# Margin comments on the Jackson kernel

**The statement.** A Hamiltonian $H$ has its spectrum inside a window of width $W$ centred at $E_0$. Set $h=2(H-E_0)/W$ and $x=2(E-E_0)/W$, so that $|x|\le 1$. With the moments $\mu_n=\langle 1|T_n(h)|1\rangle$ of a normalised orbital $|1\rangle$, the smoothed local density of states per unit $x$ is

$$n(x)=\frac{1}{\pi\sqrt{1-x^2}}\Big[g_0\mu_0+2\sum_{n=1}^{N-1}g_n\mu_nT_n(x)\Big],$$

$$g_n=\frac{(N-n+1)\cos nq+\sin nq\,\cot q}{N+1},\qquad q=\frac{\pi}{N+1}.$$

Here $N\ge 2$ counts the moments, so the highest polynomial order is $N-1$. The formula gives $g_0=1$ and $g_N=0$.

**On "positive and normalised".** A level at $a=\cos\alpha$ has $\mu_n=\cos n\alpha$. With $x=\cos\theta$ its image is

$$n_a(x)=\frac{K(\theta-\alpha)+K(\theta+\alpha)}{2\pi\sin\theta},\qquad K(\varphi)=1+2\sum_{n=1}^{N-1}g_n\cos n\varphi .$$

Thus $K\ge 0$ ensures $n_a\ge 0$, and $g_0=1$ preserves the weight.

**On "minimising the width".** The width in question is an average over level positions. Orthogonality of the $T_n$ gives $\langle x\rangle=g_1a$ and $\langle x^2\rangle=\tfrac12[1+g_2(2a^2-1)]$ for the image of a level at $a$. Averaging $\langle(x-a)^2\rangle$ over $a$ with weight $1/(\pi\sqrt{1-a^2})$ leaves

$$\overline{\langle(x-a)^2\rangle}=1-g_1 .$$

The task is therefore to maximise $g_1$.

**On where the sines come from.** By the Fejér–Riesz theorem, a non-negative cosine polynomial of degree at most $N-1$ is $K(\varphi)=|\sum_{m=1}^{N}a_m e^{im\varphi}|^2$, with coefficients that can be chosen real. Hence

$$g_n=\sum_{m=1}^{N-n}a_ma_{m+n},\qquad \sum_m a_m^2=1 .$$

Now $g_1$ is the expectation value of an open $N$-site chain with hopping $\tfrac12$. Its largest eigenvalue is $\cos q$, with the non-degenerate eigenvector $a_m=\sqrt{2/(N+1)}\,\sin mq$. Inserting it and summing the cosines,

$$g_n=\frac{(N-n)\cos nq+\sin[(n+1)q]/\sin q}{N+1},$$

which becomes the stated $g_n$ when $\sin[(n+1)q]$ is expanded. The geometric sum gives the kernel itself:

$$K(\varphi)=\frac{2\sin^2q}{N+1}\,\frac{\cos^2[(N+1)\varphi/2]}{(\cos\varphi-\cos q)^2},$$

with the limiting value taken at $\varphi=\pm q$.

**On "resolution $\pi/N$ and $\pi/N^{3/2}$".** Both are leading forms of one standard deviation. Since $g_1=\cos q$ and $g_2=(N\cos 2q+1)/(N+1)$,

$$\sigma^2(a)=\langle x^2\rangle-\langle x\rangle^2=\sin^2q\;\frac{1+(N-1)(1-a^2)}{N+1}.$$

At $a=0$ this gives $N\sigma\to\pi$, and at $a=\pm1$ it gives $N^{3/2}\sigma\to\pi$, as $N\to\infty$. The two terms of the numerator are equal at $1-a^2=1/(N-1)$, which marks the crossover between the two laws. The mean is also displaced, from $a$ to $a\cos q$.

## The smallest model: two sites, three moments

**The Hamiltonian.** Take two sites with equal on-site energy $E_0$ and hopping $E_g/2$. The levels are $E_0\pm E_g/2$, or $x=\pm b$ with $b=E_g/W$, and each has weight $\tfrac12$ on site 1. Since $h^2=b^2$, the odd moments vanish and $\mu_{2k}=T_{2k}(b)$.

**The kernel by hand.** For $N=3$ the chain eigenvector is $(1,\sqrt2,1)/2$. It gives $g_1=1/\sqrt2$ and $g_2=\tfrac14$, as the general formula does at $q=\pi/4$. Therefore

$$n(x)=\frac{1+\tfrac12(2b^2-1)(2x^2-1)}{\pi\sqrt{1-x^2}},\qquad \pi n''(0)=3b^2-\tfrac12 .$$

Call the two levels resolved when the density has a minimum at midgap, $n''(0)>0$. Three moments resolve them for $b>1/\sqrt6$.

**Is this kernel the narrowest at the centre?** No. The choice $(1,0,1)/\sqrt2$ gives $g_1=0$, $g_2=\tfrac12$ and $\sigma^2(0)=\tfrac14$, below the Jackson value $\tfrac38$. Its averaged squared displacement is 1, above the Jackson value $1-1/\sqrt2$. The optimum belongs to the average, not to each energy.

## The silicon gap in the two-level model

**The inputs.** Let $E_g$ be the fundamental gap of Si, 1.12 eV at 300 K (compiled value, Wing 2021), and let the window have an assumed width of 20 eV. Then $b$ = 0.0560. The two levels stand for the band edges, so the orders found below belong to this model.

Three moments would need a gap above 8.16 eV in this window. With the silicon gap they give $\pi n''(0)$ = −0.491, a single maximum at midgap.

**On the factor of two in the order.** The scaled gap is $2b$, because $x$ is measured in half-widths. Setting $\pi/N=2b$ gives $N=\pi W/(2E_g)$ = 28.0. Two equal Gaussians, however, develop a minimum between them when their separation exceeds $2\sigma$. That rule, with $\sigma=\pi/N$, gives

$$N=\frac{\pi W}{E_g},$$

or 56.1.

**The exact condition.** Write $\beta=\arcsin b$. From $T_{2k}(0)=(-1)^k$ and $T_{2k}''(0)=-4k^2(-1)^k$,

$$\pi n''(0)=1-2\sum_{k=1}^{\lfloor (N-1)/2\rfloor}(4k^2-1)\,g_{2k}\cos 2k\beta .$$

Evaluated for each $N$ from 3 to 59, this is negative. At $N$ = 60 it is positive. The two levels are thus first resolved, for $N\ge3$, with 60 moments, that is, polynomial order 59. The Gaussian estimate is too low because the image of a level is not a Gaussian of width $\pi/N$.

**Why start at $N=3$?** For $N=2$ the sole correction contains $\mu_1=0$, so $n(x)=1/(\pi\sqrt{1-x^2})$. Its minimum at $x=0$ comes from the prefactor and carries no information about the gap.

**On reading peak positions.** At $N$ = 60 the ratio $n(0)/n(b)$ is 1.05. It exceeds 1 although midgap is a minimum, so the two maxima lie between the true levels and their separation underestimates the gap. At $N$ = 120 the ratio has fallen to 0.140.

How does the density change as the number of moments passes the value that first resolves the two levels? The curves show $n(x)$ against the energy from midgap for $N$ = 28, 60 and 120, with the gap fixed at 1.12 eV and the window at 20 eV; the vertical lines mark the true levels. The smallest $N$ gives one broad maximum, $N$ = 60 an almost flat top, and $N$ = 120 two separate peaks near the marked levels.

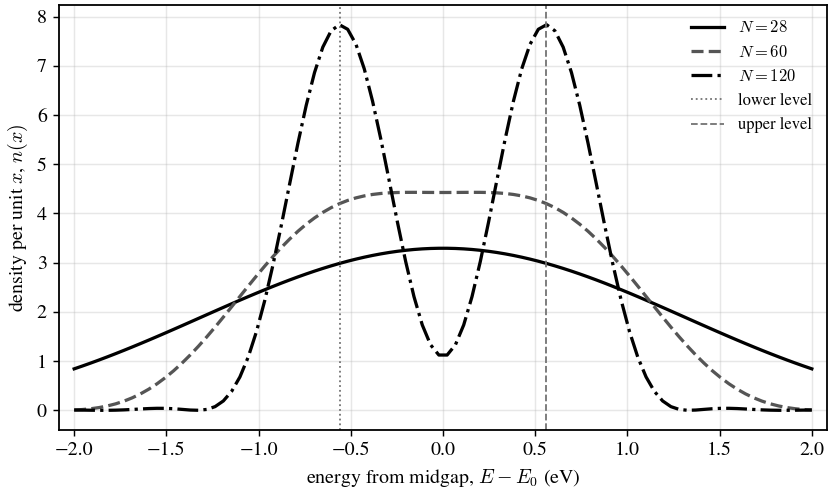

**Comparison with the general statement.** Standard deviations in units of $x$:

| Level position | $N=3$, exact | $N=3$, leading law | $N$ = 60, exact | $N$ = 60, leading law |
|---|---|---|---|---|
| centre, $a=0$ | 0.612 | 1.05 | 0.0511 | 0.0524 |
| edge, $a=\pm1$ | 0.354 | 0.605 | 0.00659 | 0.00676 |

Multiplication by $W/2$ turns the exact values at $N$ = 60 into 0.511 eV at the centre and 0.0659 eV at the edge. The crossover $1-a^2=1/(N-1)$ then lies 0.0851 eV inside the window edge. The silicon gap, placed at the centre, is governed by the $\pi/N$ law.